# Growth of a dopant glass limited by diffusion

I take a flat silicon surface that is bare at $t=0$. Dopant oxide arrives from outside, crosses the glass that has formed, and reacts at the silicon. The reaction makes new SiO₂ at the inner side of the glass.

My coordinate $x$ is fixed to the glass: $x=0$ is its outer surface and $x=X(t)$ its interface with silicon. The molecular concentration of dopant oxide is $C(x,t)$. My premises are:

- The diffusion coefficient $D$ is constant, and the fluid glass has no mixing flow.
- The outer concentration is held at $C(0,t)=C_0$.
- The interface reaction keeps $C(X,t)=0$.
- Dissolved dopant oxide adds no volume to the glass, so $X$ counts the volume of SiO₂ per area.
- New SiO₂ comes from this reaction alone, and its by-products do not impede the supply.

## Problem 1. What does the interface demand?

Let $N$ be the number of dopant-oxide molecules consumed per volume of new SiO₂. Find the condition on the flux at $x=X$, and find $N$ when the dopant oxide is P₂O₅ and is fully reduced.

**Solution.** In a time $dt$ the glass gains the volume $dX$ per area, which consumes $N\,dX$ molecules per area. Since $C(X,t)=0$, the new layer starts without dissolved dopant oxide, and the moving boundary adds no storage term. The arriving flux therefore pays for the reaction alone:

$$-D\left.\frac{\partial C}{\partial x}\right|_{x=X}=N\frac{dX}{dt}.$$

This is the Stefan condition. For P₂O₅ I balance the atoms:

$$2\,\mathrm{P_2O_5}+5\,\mathrm{Si}\rightarrow 5\,\mathrm{SiO_2}+4\,\mathrm{P}.$$

Two molecules make five SiO₂ units. If the glass holds $n$ SiO₂ units per volume, then

$$N=\tfrac25\,n .$$

## Problem 2. What profile fits a moving interface?

Solve the diffusion equation in $0<x<X$ for an interface of the form $X=2q\sqrt{Dt}$ with constant $q>0$.

**Solution.** I set $\eta=x/(2\sqrt{Dt})$ and $C=C_0f(\eta)$. The two sides of the diffusion equation become

$$\frac{\partial C}{\partial t}=-\frac{C_0\,\eta}{2t}f',\qquad D\frac{\partial^2 C}{\partial x^2}=\frac{C_0}{4t}f'' .$$

Equating them gives $f''=-2\eta f'$, so $f'$ is proportional to $e^{-\eta^2}$ and $f$ is a constant plus a multiple of $\operatorname{erf}\eta$. The interface sits at the fixed value $\eta=q$. With $f(0)=1$ and $f(q)=0$,

$$C(x,t)=C_0\left[1-\frac{\operatorname{erf}\!\big(x/(2\sqrt{Dt})\big)}{\operatorname{erf}q}\right].$$

The form assumed for $X$ still has to pass the Stefan condition.

## Problem 3. Which value of $q$ does the reaction select?

Insert the profile into the Stefan condition, and show that one positive $q$ belongs to each positive $C_0/N$.

**Solution.** The derivative of $\operatorname{erf}\eta$ is $2e^{-\eta^2}/\sqrt\pi$. The flux at the interface is therefore

$$J_X=C_0\sqrt{\frac{D}{\pi t}}\;\frac{e^{-q^2}}{\operatorname{erf}q}.$$

The reaction consumes

$$N\frac{dX}{dt}=Nq\sqrt{\frac Dt}.$$

Both sides fall as $t^{-1/2}$, so a constant $q$ satisfies the condition at every $t>0$. Time and diffusion coefficient cancel, leaving

$$\boxed{\;\sqrt\pi\,q\,e^{q^2}\operatorname{erf}q=\frac{C_0}{N},\qquad X=2q\sqrt{Dt}\;}$$

On the left stand three positive factors that increase with $q$. Their product rises continuously from zero without bound, so it takes each positive value once. I write $r=C_0/N$ from here on.

## Problem 4. What remains when $r$ is small?

Find the leading growth law and its first correction. Decide whether the leading law gives too thick or too thin a glass.

**Solution.** I write the error function as an integral and scale its variable by $q$:

$$r=2q^2\int_0^1 e^{q^2(1-v^2)}\,dv .$$

Expanding the exponential and using $\int_0^1(1-v^2)\,dv=2/3$, I get

$$r=2q^2\left(1+\tfrac23q^2+\dots\right).$$

Inversion gives $2q^2=r-r^2/3+\dots$. Since $X^2=4q^2Dt$,

$$X^2=\frac{2DC_0t}{N}\left(1-\frac{C_0}{3N}+\dots\right).$$

The leading law for small $C_0/N$ is thus

$$X^2\simeq\frac{2DC_0t}{N}.$$

The sign of the error does not depend on the expansion. For $q>0$ the integrand exceeds 1 throughout $0\le v<1$, so $r>2q^2$. The leading law overestimates $X$ for every positive $r$.

The leading law and its first-corrected form are compared here with the full solution, as the scaled thickness $X/(2\sqrt{Dt})$ against $r$. All three merge at small $r$; toward larger $r$ the leading law runs above the full solution and the corrected form below it. At $r=1$ the leading law gives a glass too thick by 14 %.

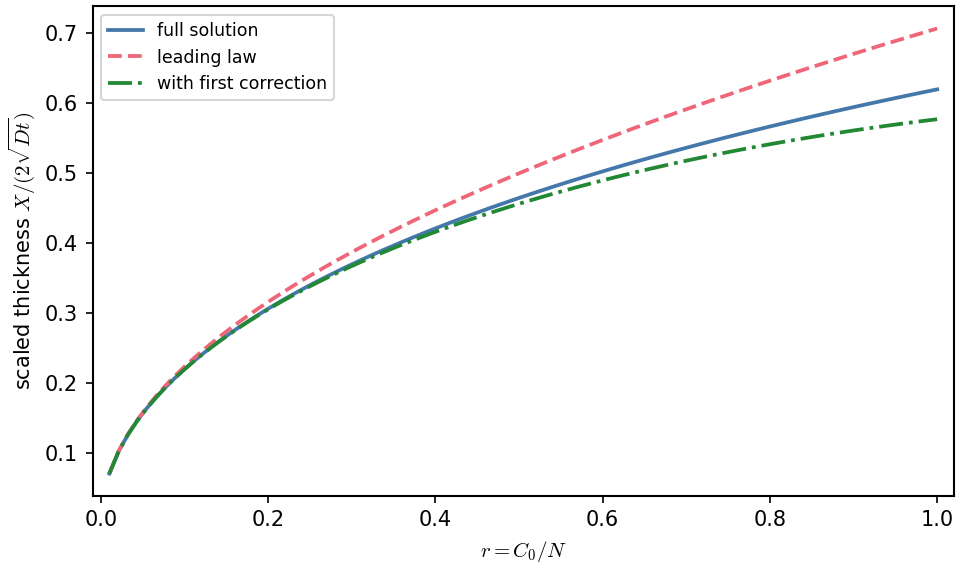

## Problem 5. Where has the dopant oxide gone?

Find the fraction of the supplied dopant oxide that has reacted by time $t$.

**Solution.** At the outer surface the factor $e^{-\eta^2}$ equals 1. The flux entering there is

$$J_0=C_0\sqrt{\frac{D}{\pi t}}\;\frac1{\operatorname{erf}q}.$$

Its time integral is the supply per area:

$$M=\frac{2C_0}{\operatorname{erf}q}\sqrt{\frac{Dt}{\pi}} .$$

The reaction has consumed $NX=2Nq\sqrt{Dt}$. With the equation for $q$,

$$\frac{NX}{M}=\frac{N}{C_0}\sqrt\pi\,q\operatorname{erf}q=e^{-q^2}.$$

The remaining fraction $1-e^{-q^2}$ is dissolved in the glass. Both fractions stay constant during growth. For P₂O₅ the reaction has freed $2NX$ phosphorus atoms per area.

## Problem 6. How fast must the interface react?

Replace the zero at the interface by a first-order reaction, $J_X=kC_i$, where $C_i$ is the interface concentration. Use the Stefan flux to estimate the $k$ that keeps $C_i\le\varepsilon C_0$.

**Solution.** I need $J_X\le k\varepsilon C_0$. With $J_X=Nq\sqrt{D/t}$ this reads

$$k\ge\frac{q}{\varepsilon r}\sqrt{\frac Dt}=\frac{2q^2D}{\varepsilon rX}.$$

This is a consistency criterion: it evaluates a small $C_i$ with the flux found for $C_i=0$. At a given thickness, the required $k$ is proportional to $D$. A fast-diffusing dopant oxide therefore needs a correspondingly fast reaction if diffusion is to set the growth rate. For any finite $k$ the criterion fails at sufficiently small $X$, and once met it stays met as the glass thickens.

## Problem 7. A fast diffuser in fluid glass at 1100 °C

Apply the result to a model phosphorus glass on silicon after 1800 s. Find its thickness, the error of the leading law, the time to reach 300 nm, and the reaction rate that the premises require.

**Solution.** I describe the model by $D=D_0e^{-E_a/(k_BT)}$, where $T$ is the absolute temperature and $k_B$ the Boltzmann constant. Its parameters are all assumed:

| Assumed parameter | Value |
|---|---|
| $D_0$ | 10⁻⁶ cm²/s |
| $E_a$ | 1.5 eV |
| SiO₂ units per volume, $n$ | 2.2 × 10²² cm⁻³ |
| Outer P₂O₅ concentration, $C_0$ | 2 × 10²¹ cm⁻³ |

**Growth constant.** The diffusion coefficient is 3.12 × 10⁻¹² cm²/s. The atom balance gives $N$ = 8.80 × 10²¹ cm⁻³, hence $r$ = 0.227. Solving the boxed equation numerically, I find $q$ = 0.325.

**Thickness.** The full solution gives $X$ = 488 nm. The leading law gives 506 nm, which is too large by 3.6 %.

**Time for a chosen thickness.** I invert the growth law:

$$t=\frac{X^2}{4q^2D}.$$

For 300 nm this gives 681 s. Doubling the thickness takes four times as long.

**Dopant balance.** Of the P₂O₅ supplied, 90.0 % has reacted, and 10.0 % is dissolved in the glass. The reaction has freed 8.59 × 10¹⁷ phosphorus atoms per cm².

**Reaction rate.** I choose $\varepsilon$ = 1 % and ask that the criterion of Problem 6 hold from one tenth of the final thickness onward. It then requires $k$ to be at least 596 nm/s. My model assumes a reaction at least this fast, and the thickness above is the limit in which the interface concentration is zero.

These values belong to the model with its assumed parameters. Within its premises, the glass at 1100 °C follows $X=2q\sqrt{Dt}$, with $q$ fixed by $C_0/N$ and the temperature entering through $D$.